Student: Two like atoms in known states are brought together. The Wigner–Witmer rules claim to list the resulting molecular states, with their labels g, u, + and −, without computing an energy. From which premises?

Lecturer: From four. First, two identical nuclei are held fixed on the z axis, A at z = −R/2 and B at z = +R/2. We classify electronic states, so nuclear motion and nuclear spin do not enter. Second, each atom has N electrons, and the wavefunction is antisymmetric in all 2N of them. Third, there is no external field, so the Hamiltonian commutes with rotations about z, with the reflection σ in the xz plane, and with the inversion I through the midpoint. Fourth, the molecular states that belong to a chosen pair of atomic terms or levels span a space that changes continuously with R. As R → ∞ it becomes the space of antisymmetrised products of the atomic states, and these products become orthonormal.

Student: Those premises do not distinguish Hund's case a from case c.

Lecturer: The cases differ in the Hamiltonian. I measure angular momenta in units of ħ, and write l, s and j for a whole atom and L, S and J for the pair.

For the labels of case a we leave out spin–orbit coupling. Rotations and reflections may then act on the space coordinates alone, and the total spin S, with projection μ, is conserved. An atom is in a term with orbital angular momentum l, spin s and parity p = ±1. A molecular term is labelled by 2S + 1 and by Λ = |M|, where M is the orbital projection on z; Λ = 0, 1, 2 are written Σ, Π, Δ. It is g or u according as I has the eigenvalue +1 or −1. The reflection reverses M, so for Λ > 0 it joins M and −M into a degenerate pair. For Λ = 0 its eigenvalue ±1 is the superscript in Σ⁺ or Σ⁻.

In case c spin–orbit coupling is included, and rotations and reflections act on space and spin together. An atom is in a level with total angular momentum j and parity p. The conserved projection is K = M + μ, and the label is Ω = |K|, a whole number because 2N is even. The labels g and u keep their meaning, since inversion does not act on spin. For Ω = 0 the eigenvalue of σ gives 0⁺ or 0⁻. In both cases I and σ commute, and each squares to 1 on the 2N electrons.

Student: Why should a classification made at infinite separation hold at a bonding distance?

Lecturer: The number of states that carry a given set of labels is the trace, over our space, of the projector on those labels. That trace is a whole number, and by the fourth premise it is continuous in R, so it cannot change. A trace is also independent of the basis. We may therefore count at R → ∞, in any orthonormal basis. This fixes how many states of each kind there are and leaves their order in energy open.

Student: Then define the basis, including its phases, because we are after signs.

Lecturer: Take the antisymmetric states of one atom centred at the origin, with Condon–Shortley phases. Translate them to A or to B without rotating them, so that both atoms use parallel axes. If α and β each stand for all the labels of one atomic state, define

|α; β⟩ = 𝒜[αᴬ(1, …, N) βᴮ(N+1, …, 2N)].  (1)

Here 𝒜 is the sum over all permutations of the electrons, each with its sign, times a normalising constant. The first slot says what sits on A and the second what sits on B.

Student: The electrons are indistinguishable. Isn't |β; α⟩ the same state as |α; β⟩?

Lecturer: No, because the slots refer to places and not to electrons. For α ≠ β the two products put different states on nucleus A, and at large R they are orthogonal. Inversion is what connects them. Let d be the position of A, so that B is at −d, and let r stand for the positions of all the electrons of one atom. Then αᴬ(r) = α(r − d) and αᴮ(r) = α(r + d). Since α(−r) = pα(r),

(Iαᴬ)(r) = α(−r − d) = pα(r + d) = pαᴮ(r).  (2)

Inversion moves the atomic state to the other nucleus and multiplies it by its parity. It treats all electrons alike, so it commutes with 𝒜. With parities p₁ for α and p₂ for β,

I|α; β⟩ = p₁p₂ 𝒜[αᴮ(1, …, N) βᴬ(N+1, …, 2N)].

This is not yet of the form (1), because electrons 1 to N now sit on B. Exchange electron 1 with N+1, electron 2 with N+2, and so on. These are N transpositions, and under 𝒜 each gives a factor −1. Hence

I|α; β⟩ = p₁p₂ (−1)^N |β; α⟩.  (3)

Student: So g and u seem to depend on whether N is even or odd. And (3) is not an eigenvalue equation unless α = β.

Lecturer: Coupling the angular momenta meets both objections. Write C(j₁ k₁, j₂ k₂ | J K) for the Clebsch–Gordan coefficient that couples j₁ and j₂, with projections k₁ and k₂, to J and K. These coefficients form a real orthogonal matrix. They vanish unless K = k₁ + k₂, and J runs in unit steps from |j₁ − j₂| to j₁ + j₂. We need their two standard symmetries, under exchange of the partners and under reversal of the projections:

C(j₂ k₂, j₁ k₁ | J K) = (−1)^(j₁+j₂−J) C(j₁ k₁, j₂ k₂ | J K),  (4)

C(j₁ −k₁, j₂ −k₂ | J −K) = (−1)^(j₁+j₂−J) C(j₁ k₁, j₂ k₂ | J K).  (5)

Begin with case a. Let term t₁ have the quantum numbers l₁, s₁, p₁, and term t₂ have l₂, s₂, p₂. Couple the orbital momenta to L and the spins to S:

|t₁t₂; L M S μ⟩ = ∑ C(l₁ m₁, l₂ m₂ | L M) C(s₁ μ₁, s₂ μ₂ | S μ) |t₁ m₁ μ₁; t₂ m₂ μ₂⟩.  (6)

The sum runs over the atomic projections m₁, m₂, μ₁ and μ₂.

Student: I object to L. A molecule is not spherically symmetric, and you are adding angular momenta taken about two different centres.

Lecturer: The coupling is formal, and I do not claim that L is conserved. Equation (6) is an orthogonal change of basis, which the trace argument allows, and L numbers the new basis vectors. The other labels are physical. Both nuclei lie on the z axis, so m₁ + m₂ is the orbital projection of the molecule. Spin does not refer to a centre, and the total spin operator commutes with 𝒜, so S is the spin of the molecule.

Now apply I to (6). By (3) each product acquires the factor p₁p₂(−1)^N and has its slots exchanged. To recognise the result as a vector of the form (6), with t₂ on A, we must exchange the partners in both coefficients. Using (4) once for the orbital momenta and once for the spins gives

I|t₁t₂; L M S μ⟩ = η |t₂t₁; L M S μ⟩,
η = p₁p₂ (−1)^N (−1)^(l₁+l₂−L) (−1)^(s₁+s₂−S).  (7)

If both atoms are in the same term, the vectors on the two sides are the same, and η is the eigenvalue of I.

Student: It still contains N.

Lecturer: Put l₁ = l₂ = l, s₁ = s₂ = s and p₁p₂ = p² = 1. Then

η = (−1)^(N+2s) (−1)^(2l) (−1)^(−L−S).

The middle factor is 1 because l is a whole number. The spin s of N electrons differs from N/2 by a whole number, so N + 2s is even and the first factor is 1 as well. For odd N, the sign from exchanging the two groups of electrons cancels the sign from exchanging two half-integer spins. Finally, L and S are whole numbers, so the sign of the last exponent is immaterial. For two atoms in the same term,

η = (−1)^(L+S).  (8)

Student: That settles g and u. Does the reflection bring in another permutation sign?

Lecturer: No. The xz plane contains both nuclei, so σ leaves each atom on its own nucleus and the slots are not exchanged. For one atom, with the origin at its nucleus, a rotation by π about y sends (x, y, z) to (−x, y, −z). Inversion through that nucleus then gives (x, −y, z), which is the reflection. The standard matrix for a rotation by π about y turns a state with angular momentum j and projection k into (−1)^(j−k) times the state with projection −k. For the orbital part of an atomic term this means

σ|l m⟩ = p (−1)^(l−m) |l −m⟩.  (9)

Every product in (6) therefore acquires the same factor p₁p₂(−1)^(l₁+l₂−M) and has both orbital projections reversed. By (5), reversing them in the coefficient too costs (−1)^(l₁+l₂−L). The two exponents add up to 2(l₁ + l₂) − L − M, which differs from L − M by an even number. Thus

σ|t₁t₂; L M S μ⟩ = p₁p₂ (−1)^(L−M) |t₁t₂; L −M S μ⟩.  (10)

For M = 0 this is an eigenvalue equation, with eigenvalue p₁p₂(−1)^L. For atoms in the same term it reduces to (−1)^L.

We now have the rule for case a. For two like atoms in the same term, let S run from 0 to 2s and L from 0 to 2l. Each pair L, S gives one molecular term for each Λ = 0, 1, …, L. These terms are g if L + S is even and u if L + S is odd, and the Σ term has the sign (−1)^L.

Student: But the Hamiltonian may mix different L. Doesn't that ruin a rule written in terms of L?

Lecturer: The Hamiltonian commutes with I and with the total spin. At fixed S and M it therefore has no matrix element between an even and an odd L, because by (8) these have opposite eigenvalues of I. It can mix L = 0 with L = 2, but those vectors have the same eigenvalue of I and, for M = 0, the same eigenvalue of σ. Every mixture of them carries the same molecular labels, and the list is unchanged.

The list can also be read without L. Among the values 0 to 2l there are l + 1 even ones and l odd ones. Each even S therefore has l + 1 terms Σg⁺ and l terms Σu⁻, while each odd S has l + 1 terms Σu⁺ and l terms Σg⁻.

Student: I want to check that on something I can invert by hand.

Lecturer: Take one electron on each atom, in the same s orbital φ, so that l = 0 and s = 1/2. The rule gives ¹Σg⁺ and ³Σu⁺. Directly, the singlet spin function is antisymmetric and needs the space function φᴬ(1)φᴮ(2) + φᴮ(1)φᴬ(2), while the triplet needs the difference. Inversion exchanges φᴬ and φᴮ, so the sum is g and the difference is u. Neither changes under y → −y, so both are Σ⁺.

Student: If the atoms are in different terms, (7) relates two different vectors, and neither is g or u.

Lecturer: Then both belong to our space. The nuclei are identical, so t₁ on A with t₂ on B has the same energy at infinite separation as the opposite arrangement. The factor η is symmetric in the two terms, and η² = 1. Suppressing the common labels L, M, S and μ, we have I|t₁t₂⟩ = η|t₂t₁⟩ and I|t₂t₁⟩ = η|t₁t₂⟩. It follows that

I (|t₁t₂⟩ ± η|t₂t₁⟩)/√2 = ±(|t₁t₂⟩ ± η|t₂t₁⟩)/√2.  (11)

Both combinations are nonzero, because the two arrangements are orthogonal. The factor in (10) is the same for both arrangements, so it also holds for both combinations.

For different terms, then, let L run from |l₁ − l₂| to l₁ + l₂ and S from |s₁ − s₂| to s₁ + s₂. Each term with Λ = 0, 1, …, L occurs once as g and once as u, and the Σ terms have the sign p₁p₂(−1)^L. The proof used the orthogonality of the two arrangements, so two terms with equal l, s and p count as different if they differ in any other quantum number.

Student: In case c there are no separate l and s. How much of this survives?

Lecturer: Equation (3) survives unchanged, since it used just parity and antisymmetry. Let v₁ and v₂ be atomic levels with angular momenta j₁ and j₂, and couple these formally:

|v₁v₂; J K⟩ = ∑ C(j₁ k₁, j₂ k₂ | J K) |v₁ k₁; v₂ k₂⟩.  (12)

Both atoms have N electrons, so j₁ and j₂ are both integers or both half-integers, and j₁ + j₂ and J are whole numbers. Applying (3), and then (4) once, gives

I|v₁v₂; J K⟩ = p₁p₂ (−1)^N (−1)^(j₁+j₂−J) |v₂v₁; J K⟩.  (13)

The reflection now includes the rotation of the spins, so (9) holds with j and k in place of l and m. The step to (10) needed the sum of the two atomic angular momenta to be a whole number, which j₁ + j₂ is. Hence

σ|v₁v₂; J K⟩ = p₁p₂ (−1)^(J−K) |v₁v₂; J −K⟩.  (14)

For two atoms in the same level, p₁p₂ = 1, and N + 2j is even because j, like s, differs from N/2 by a whole number. The factor in (13) becomes (−1)^J, and for K = 0 so does the factor in (14).

This is the rule for case c. For two like atoms in the same level, let J run from 0 to 2j. Each J gives one molecular level for each Ω = 0, 1, …, J. For even J they are g, and the one with Ω = 0 is 0g⁺. For odd J they are u, and the one with Ω = 0 is 0u⁻.

For different levels, the construction (11) applies again. Every molecular level from J = |j₁ − j₂| to j₁ + j₂ occurs once as g and once as u, and Ω = 0 has the sign p₁p₂(−1)^J. Two fine-structure levels of one term are different levels in this sense.

Student: Then the two rules contradict each other. My two s electrons have j = 1/2, so case c gives 0g⁺ from J = 0, and 0u⁻ and 1u from J = 1. But the triplet was Σu⁺. How did a plus become a minus?

Lecturer: The reflection of case c also rotates the spins by π about y. That turns the spin state |S μ⟩ into (−1)^(S−μ)|S −μ⟩. The component μ = 0 of a Σ term therefore has

sign of the Ω = 0 level = (sign of the Σ term) × (−1)^S.  (15)

Your ³Σu⁺ gives 0u⁻ from μ = 0 and 1u from μ = ±1, in agreement with case c.

A term with Λ > 0 has components with Ω = 0 if S ≥ Λ, namely M = Λ with μ = −Λ, and M = −Λ with μ = Λ. The reflection exchanges these two, so their sum and difference give one 0⁺ and one 0⁻. The label g or u carries over unchanged, because I is the same operator in both cases.

Student: Then put numbers to it for O₂, with both oxygen atoms in a ³P term.

Lecturer: Here N = 8 and l = s = 1. Each atom has 9 states, and the pair has 81. In case a, both L and S run over 0, 1, 2, and (8) and (10) give the following terms.

S = 0, L = 0: ¹Σg⁺
S = 0, L = 1: ¹Σu⁻, ¹Πu
S = 0, L = 2: ¹Σg⁺, ¹Πg, ¹Δg
S = 1, L = 0: ³Σu⁺
S = 1, L = 1: ³Σg⁻, ³Πg
S = 1, L = 2: ³Σu⁺, ³Πu, ³Δu
S = 2, L = 0: ⁵Σg⁺
S = 2, L = 1: ⁵Σu⁻, ⁵Πu
S = 2, L = 2: ⁵Σg⁺, ⁵Πg, ⁵Δg

These are 18 terms. Each line holds (2L + 1)(2S + 1) states, which makes 45 g states and 36 u states.

In case c each atom has j = 0, 1 or 2, and p₁p₂ = 1 for every pair because all three levels come from one term. With repetitions in brackets, (13) and (14) give

j₁ = j₂ = 2: 0g⁺(3), 0u⁻(2), 1g(2), 1u(2), 2g(2), 2u, 3g, 3u, 4g
j₁ = j₂ = 1: 0g⁺(2), 0u⁻, 1g, 1u, 2g
j₁ = j₂ = 0: 0g⁺
j₁ = 2, j₂ = 1: 0⁺, 0⁻(2), 1(3), 2(2), 3, each as g and as u
j₁ = 2, j₂ = 0: 0⁺, 1, 2, each as g and as u
j₁ = 1, j₂ = 0: 0⁻, 1, each as g and as u

Counting each level with Ω > 0 twice, we again have 81 states. For Ω = 0 the totals are 8 of 0g⁺, 3 of 0g⁻, 2 of 0u⁺ and 6 of 0u⁻.

The case a list gives the same totals. By (15) its Σ terms yield 5 levels 0g⁺ and 4 levels 0u⁻. Each of ³Πg, ⁵Πg and ⁵Δg adds a 0g⁺ and a 0g⁻, and each of ³Πu and ⁵Πu adds a 0u⁺ and a 0u⁻.

Student: Both lists rest on (4) and (5), so they could share an error. Can you count without any coupling?

Lecturer: Take traces over the uncoupled products with K = 0. One atom has 3 states with total projection 0, 2 with each of ±1, and 1 with each of ±2. The number of products with K = 0 is therefore 3² + 2·2² + 2·1² = 19.

By (3), with N even, I exchanges the slots with the factor +1. Its trace counts the products with α = β, which is 3. The reflection, spin included, reverses all four projections with the factor p²(−1)^K = +1. Its trace is 1, from the product in which all four vanish. The operator Iσ leaves a product unchanged when β is α with its projections reversed. There is one such product for each α, so this trace is 9.

The projector on the eigenvalues a = ±1 of I and b = ±1 of σ is (1 + aI)(1 + bσ)/4. Its trace is

n(a, b) = (19 + 3a + b + 9ab)/4.  (16)

This gives 8, 3, 2 and 6 for 0g⁺, 0g⁻, 0u⁺ and 0u⁻, as both lists did.

Student: So far these are labels without energies. How do I attach them to the eigenvalues of an interaction between the two atoms?

Lecturer: Take a model with no spin–orbit coupling and no overlap between the atoms, and treat their quadrupole–quadrupole interaction in first order. For parallel axes and separate charge clouds, the multipole expansion of Coulomb's law gives this interaction as

V = [6Q₀ᴬQ₀ᴮ + 4(Q₁ᴬQ₋₁ᴮ + Q₋₁ᴬQ₁ᴮ) + Q₂ᴬQ₋₂ᴮ + Q₋₂ᴬQ₂ᴮ]/(4πε₀R⁵).  (17)

Here Qₙ is the sum of −e r² √(4π/5) Y₂ₙ over the electrons of one atom, with r measured from its nucleus and Y₂ₙ a spherical harmonic. Let Θ be the expectation value of Q₀ in the atomic state m = 0. By the Wigner–Eckart theorem, ⟨m′|Qₙ|m⟩ = Θ C(1 m, 2 n | 1 m′)/C(1 0, 2 0 | 1 0). The remaining nonzero elements are thus

⟨±1|Q₀|±1⟩ = −Θ/2,
⟨1|Q₁|0⟩ = ⟨−1|Q₋₁|0⟩ = √3 Θ/2,
⟨0|Q₁|−1⟩ = ⟨0|Q₋₁|1⟩ = −√3 Θ/2,
⟨1|Q₂|−1⟩ = ⟨−1|Q₋₂|1⟩ = −√6 Θ/2.

The operator V conserves M and does not act on spin. Put W = Θ²/(4πε₀R⁵) and use the orbital products |m₁; m₂⟩.

For M = 2 there is the single product |1; 1⟩, which has L = 2 and the energy 6W/4 = 3W/2.

For M = 1, in the basis |1; 0⟩, |0; 1⟩, all four matrix elements equal −3W. The vector (1, 1)/√2, which has L = 2, has the energy −6W. The vector (1, −1)/√2, which has L = 1, has the energy 0.

For M = 0, in the basis |1; −1⟩, |0; 0⟩, |−1; 1⟩, the matrix is 3W/2 times the matrix with rows (1, 2, 1), (2, 4, 2), (1, 2, 1). The L = 2 vector (1, 2, 1)/√6 has the energy 9W. The L = 1 vector (1, 0, −1)/√2 and the L = 0 vector (1, −1, 1)/√3 are orthogonal to every row and have the energy 0.

Student: So for this interaction the coupled vectors are themselves eigenvectors, and I can read their labels from the case a list.

Lecturer: Yes. Take an assumed model quadrupole moment Θ = 1 e a₀², with a₀ the Bohr radius, and the separation R = 0.5 nm. Then W = 0.361 meV, and the model's energies, measured from the separated atoms, are

−6W = −2.17 meV: ¹Πg, ³Πu, ⁵Πg
0: ¹Σg⁺, ³Σu⁺, ⁵Σg⁺, ¹Σu⁻, ³Σg⁻, ⁵Σu⁻, ¹Πu, ³Πg, ⁵Πu
3W/2 = 0.542 meV: ¹Δg, ³Δu, ⁵Δg
9W = 3.25 meV: ¹Σg⁺, ³Σu⁺, ⁵Σg⁺

The three lowest terms of the model share the orbital vectors with L = 2 and M = ±1. By (8) their inversion eigenvalue is (−1)^(2+S), so the singlet and the quintet are g and the triplet is u.

Four branches fan out from the energy of the separated atoms as R decreases, in this plot of the model's first-order energies at fixed Θ = 1 e a₀², where the vertical line marks the separation R = 0.5 nm of the list. Among the terms with L = 2, the Π terms are attractive and the Δ and Σ terms repulsive, while all terms with L = 0 or 1 stay at zero. Every shift is proportional to 1/R⁵, so the branches never cross, and in this model the order that the symmetry rules left open is the same at every R.

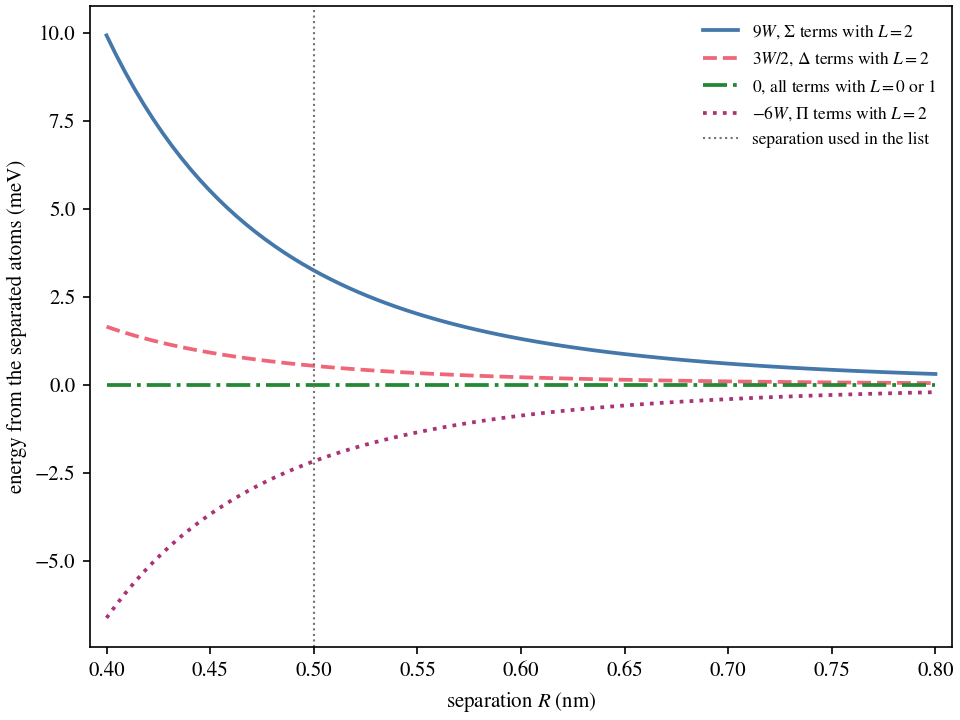

